# How the surface tension of rinse water responds to compressed nitrogen

**Lecturer:** A pool of wafer rinse water stands in a pressure vessel under nitrogen. Water is component 1, nitrogen is component 2, and superscripts $l$ and $g$ mark liquid and gas. The interface is flat, gravity is left out, and $T$ is fixed. Concentrations $c_i$ are amounts per volume, adsorptions $\Gamma_i$ are amounts per area, and $\gamma$ is the interfacial tension. The claim is

$$\left(\frac{d\gamma}{dp}\right)_T=\left(\frac{\partial V}{\partial A}\right)_{T,p,N_1,N_2}=-\Gamma_2^{(1)}\,\frac{c_1^l-c_1^g}{D},\qquad D=c_1^lc_2^g-c_1^gc_2^l .$$

**Student:** I don't accept the left side yet. Which variables are held when you raise $p$? And what is the extra superscript on $\Gamma_2^{(1)}$?

**Lecturer:** Two components in two phases leave two free intensive variables, by the phase rule. Take them to be $T$ and $p$. With $T$ fixed, $p$ sets the concentrations and the tension, so the left side is an ordinary derivative along coexistence.

For the superscript, choose a mathematical plane that splits the vessel into volumes $V^l$ and $V^g$. The adsorption is what remains after each volume is filled at its bulk concentration:

$$\Gamma_i A=N_i-c_i^lV^l-c_i^gV^g .$$

The superscript (1) says that the plane is placed where $\Gamma_1=0$.

**Student:** Then the answer depends on where you draw a plane. Nature doesn't know about your plane.

**Lecturer:** Shift the plane by $\delta$ towards the gas. Each $\Gamma_i$ changes by $-(c_i^l-c_i^g)\delta$, so the combination

$$\Gamma_2^{(1)}=\Gamma_2-\Gamma_1\frac{c_2^l-c_2^g}{c_1^l-c_1^g}$$

does not change. It equals $\Gamma_2$ on the plane with $\Gamma_1=0$. The first derivation keeps the plane arbitrary, and this combination comes out by itself.

## First derivation: eliminate the chemical potentials

**Lecturer:** The energy of the whole system obeys

$$dU=T\,dS-p\,dV+\gamma\,dA+\mu_1dN_1+\mu_2dN_2 .$$

Each bulk phase obeys the same relation without the area term. Subtract the two bulk relations from the total. The plane has no volume, so $V=V^l+V^g$ and the pressure terms cancel. With superscript $s$ for the excess quantities,

$$dU^s=T\,dS^s+\gamma\,dA+\mu_1dN_1^s+\mu_2dN_2^s .$$

Now enlarge the interface at fixed intensive state. Every excess quantity grows in proportion to $A$, which gives

$$U^s=TS^s+\gamma A+\mu_1N_1^s+\mu_2N_2^s .$$

Differentiate this, subtract the previous line, and divide by $A$. At fixed $T$,

$$d\gamma=-\Gamma_1d\mu_1-\Gamma_2d\mu_2 .$$

**Student:** There is no pressure in that equation. You have shown me that tension depends on chemical potentials, not on $p$.

**Lecturer:** The pressure enters through the bulk phases. The same argument applied to each of them, at fixed $T$, gives a Gibbs–Duhem equation:

$$dp=c_1^ld\mu_1+c_2^ld\mu_2,\qquad dp=c_1^gd\mu_1+c_2^gd\mu_2 .$$

The pressure is the same on both sides because the interface is flat. Each chemical potential is the same on both sides because the phases are in equilibrium. So these are two linear equations for two unknowns.

Multiply the second by $c_1^l$ and the first by $c_1^g$, then subtract. This removes $d\mu_1$:

$$(c_1^l-c_1^g)\,dp=D\,d\mu_2 .$$

Removing $d\mu_2$ in the same way gives

$$(c_2^g-c_2^l)\,dp=D\,d\mu_1 .$$

Provided $D\neq0$, insert both into $d\gamma$:

$$\frac{d\gamma}{dp}=-\frac{\Gamma_1(c_2^g-c_2^l)+\Gamma_2(c_1^l-c_1^g)}{D}.$$

Take out the factor $c_1^l-c_1^g$, which must not vanish:

$$\frac{d\gamma}{dp}=-\frac{c_1^l-c_1^g}{D}\left[\Gamma_2-\Gamma_1\frac{c_2^l-c_2^g}{c_1^l-c_1^g}\right]=-\Gamma_2^{(1)}\frac{c_1^l-c_1^g}{D}.$$

**Student:** So the bracket is the combination that ignores the plane. What fixes the sign?

**Lecturer:** $D$ is positive when $c_2^g/c_1^g>c_2^l/c_1^l$, that is, when the gas is richer in nitrogen relative to water than the liquid is. If also $c_1^l>c_1^g$, the fraction is positive. Then positive relative adsorption makes the tension fall as $p$ rises, and negative relative adsorption makes it rise.

## Second derivation: count the volume of new surface

**Student:** That was algebra with chemical potentials. I want to see something move.

**Lecturer:** Then close the vessel, so that $N_1$ and $N_2$ are fixed, and let a piston hold $p$. The side walls can be reshaped to change $A$. They adsorb nothing, and reshaping them costs no energy of their own. With $G=U-TS+pV$,

$$dG=-S\,dT+V\,dp+\gamma\,dA+\mu_1dN_1+\mu_2dN_2 .$$

The mixed second derivatives of $G$ with respect to $p$ and $A$ are equal, so

$$\left(\frac{\partial\gamma}{\partial p}\right)_{T,A,N_1,N_2}=\left(\frac{\partial V}{\partial A}\right)_{T,p,N_1,N_2}.$$

**Student:** The left side now holds $A$, $N_1$ and $N_2$ fixed. Before, you held $T$ alone.

**Lecturer:** While both phases are present, $\gamma$ is a function of $T$ and $p$. Holding $A$, $N_1$ and $N_2$ as well does not alter its derivative. The left side is therefore the same $d\gamma/dp$.

What remains is a problem in bookkeeping: by how much does the piston move when the interface grows by $dA$? Put the plane where $\Gamma_1=0$. At fixed $T$ and $p$ all concentrations and $\Gamma_2^{(1)}$ stay constant, and the closed vessel conserves both components:

$$0=c_1^l\,dV^l+c_1^g\,dV^g,$$

$$0=c_2^l\,dV^l+c_2^g\,dV^g+\Gamma_2^{(1)}dA .$$

The first line gives $dV^l=-(c_1^g/c_1^l)\,dV^g$. Put this into the second and multiply by $c_1^l$:

$$D\,dV^g=-\Gamma_2^{(1)}c_1^l\,dA,\qquad D\,dV^l=+\Gamma_2^{(1)}c_1^g\,dA .$$

Add the two volume changes:

$$\left(\frac{\partial V}{\partial A}\right)_{T,p,N_1,N_2}=-\Gamma_2^{(1)}\frac{c_1^l-c_1^g}{D}.$$

**Student:** I would have guessed the other sign. An interface is a looser region than the liquid, so making more of it should push the piston out.

**Lecturer:** The looseness of the water profile is already accounted for. Placing the plane at $\Gamma_1=0$ assigns to the gas side whatever volume the water does not fill at its bulk density. What is left is the excess nitrogen. If $\Gamma_2^{(1)}>0$, new surface takes nitrogen out of the gas, and the piston moves in. If $\Gamma_2^{(1)}<0$, new surface releases nitrogen, and the piston moves out, as you guessed.

## The involatile liquid

**Lecturer:** Let the liquid have no vapour, $c_1^g=0$. Then $D=c_1^lc_2^g$, and

$$\frac{d\gamma}{dp}=-\frac{\Gamma_2^{(1)}}{c_2^g}.$$

The gas is now pure component 2. Define its compressibility factor $Z$ by $p=Zc_2^gRT$. Then

$$\frac{d\gamma}{dp}=-\frac{\Gamma_2^{(1)}ZRT}{p}.$$

**Student:** You dropped too much. Nitrogen dissolves in the water, and $c_2^l$ has vanished from the answer. Did you assume it insoluble?

**Lecturer:** No. In $D$, the dissolved concentration is multiplied by $c_1^g$, which is zero. The second derivation shows why. All the water is in the liquid and its concentration is fixed by $T$ and $p$, so $dV^l=0$. The liquid keeps its volume and its concentration, hence also its dissolved nitrogen. The nitrogen for the new surface comes from the gas.

**Student:** Then look at low pressure. You divide by $p$, so the coefficient blows up.

**Lecturer:** That would follow if $\Gamma_2^{(1)}$ stayed finite as $p\to0$. If instead $\Gamma_2^{(1)}=kp$ at low pressure, with $k$ constant, and $Z\to1$, the coefficient tends to the finite value $-kRT$.

## What each route assumes

**Student:** Are these really two derivations, or one in two costumes?

**Lecturer:** Compare the premises. Both routes need these:

- a flat interface between two bulk phases in full equilibrium, with one $T$ and one $p$;
- two components that do not react;
- $c_1^l\neq c_1^g$, so that the plane with $\Gamma_1=0$ exists;
- $D\neq0$, so that the two phases differ in their ratio of components.

The first route adds:

- excess energy, entropy and amounts proportional to $A$, which yields the adsorption equation;
- the Gibbs–Duhem equation in each bulk phase.

It needs no closed vessel, because it relates intensive quantities.

The second route adds:

- a twice continuously differentiable $G(T,p,A,N_1,N_2)$, with $A$ variable independently of the other arguments;
- conservation of both components in a closed vessel with inert walls;
- adsorbed amounts proportional to $A$ at fixed $T$ and $p$.

It uses neither the adsorption equation nor a Gibbs–Duhem equation. The involatile form adds $c_1^g=0$ to either route, and the form with $Z$ adds the definition of $Z$ for the pure gas.

## A model with numbers

**Student:** Give me a case in which I can find $\gamma(p)$ first and differentiate it without your fraction.

**Lecturer:** Take a model of the vessel at 300 K and 10 MPa. The gas is an ideal mixture. The liquid is an ideal mixture in which both components have the same constant molar volume, assumed to be $v=$ 18 cm³/mol. Equal chemical potentials then give, for mole fractions $x_i$ and partial pressures $p_i$,

$$p_i=x_iP_iE,\qquad E=e^{vp/RT}.$$

The constants are assumed to be $P_1=$ 3 kPa for the water and $P_2=$ 8 GPa for the nitrogen. From $x_1+x_2=1$ and $p_1+p_2=p$,

$$p_2=\frac{P_2\,(p-P_1E)}{P_2-P_1}.$$

For the surface, assume

$$\Gamma_2^{(1)}=\Gamma_m\frac{p_2}{B+p_2},$$

with assumed parameters $\Gamma_m=$ 8 × 10⁻⁶ mol/m² and $B=$ 20 MPa. On the plane with $\Gamma_1=0$ the adsorption equation reads $d\gamma=-\Gamma_2^{(1)}RT\,dp_2/p_2$. It integrates to

$$\gamma=\gamma_0-\Gamma_mRT\ln\!\left(1+\frac{p_2}{B}\right),$$

where $\gamma_0$ is the tension at $p_2=0$. Differentiate with the explicit $p_2(p)$:

$$\frac{d\gamma}{dp}=-\frac{\Gamma_mRT}{B+p_2}\;\frac{1-P_1vE/RT}{1-P_1/P_2}.$$

**Student:** And your fraction?

**Lecturer:** The model has $c_i^g=p_i/RT$ and $c_i^l=x_i/v=c_i^g\,RT/(P_ivE)$. Hence

$$\frac{c_1^l-c_1^g}{D}=\frac{1}{c_2^g}\;\frac{1-P_1vE/RT}{1-P_1/P_2}.$$

Multiply by $-\Gamma_2^{(1)}$ and use $\Gamma_2^{(1)}/c_2^g=\Gamma_mRT/(B+p_2)$. The two results agree. The model's concentrations are:

| Component | Liquid, mol/m³ | Gas, mol/m³ |
|---|---|---|
| 1, water | 5.55 × 10⁴ | 1.29 |
| 2, nitrogen | 64.6 | 4010 |

The relative adsorption is 2.67 × 10⁻⁶ mol/m², and the coefficient is

$d\gamma/dp=$ −0.665 nm.

**Student:** A tension coefficient in nanometres?

**Lecturer:** Tension divided by pressure is a length, and 1 nm is the same as 1 mN/m per MPa. The second derivation gives the length a meaning: it is the volume change per new area. In this model, 1 m² of new surface at fixed $T$, $p$ and amounts draws the piston in by 0.665 mm³.

**Student:** Suppose I ignore the vapour and use $-\Gamma_2^{(1)}RT/p$, with the same adsorption and $Z=1$.

**Lecturer:** Your coefficient then differs from the full one by a relative amount of 3.0 × 10⁻⁴ in this model.

**Student:** Good. Then from 1 MPa to 10 MPa I multiply the coefficient at the upper pressure by the pressure difference.

**Lecturer:** That gives a fall of 5.99 mN/m. Integrating the coefficient over the same range gives a fall of 7.12 mN/m. Your estimate is too small because the factor $1/(B+p_2)$ is larger at the lower pressures. The formula gives a local slope, and a finite change of tension is its integral over pressure.

Your estimate drops further and further below the integrated fall as the upper pressure rises. Both are plotted for a compression that starts at 1 MPa and ends at $p$, with the temperature held at 300 K and the model's assumed constants unchanged.

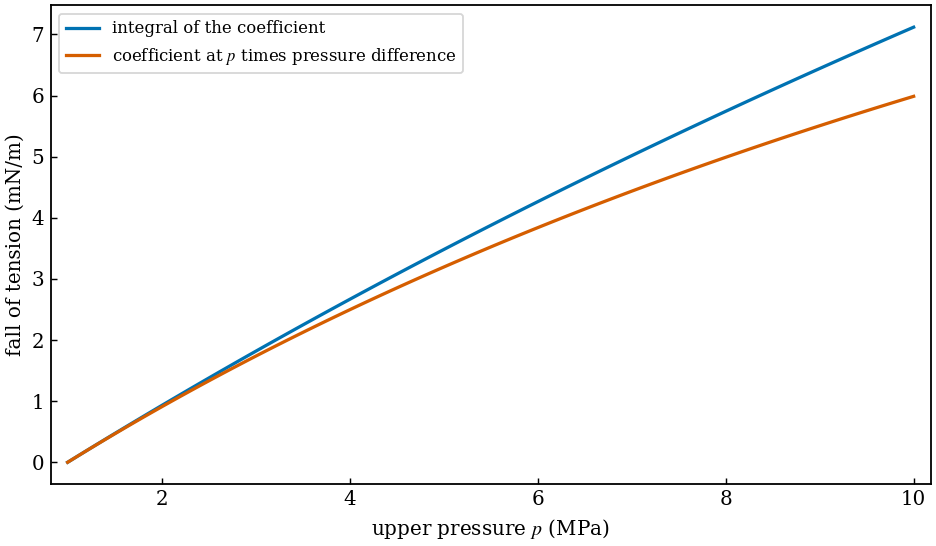

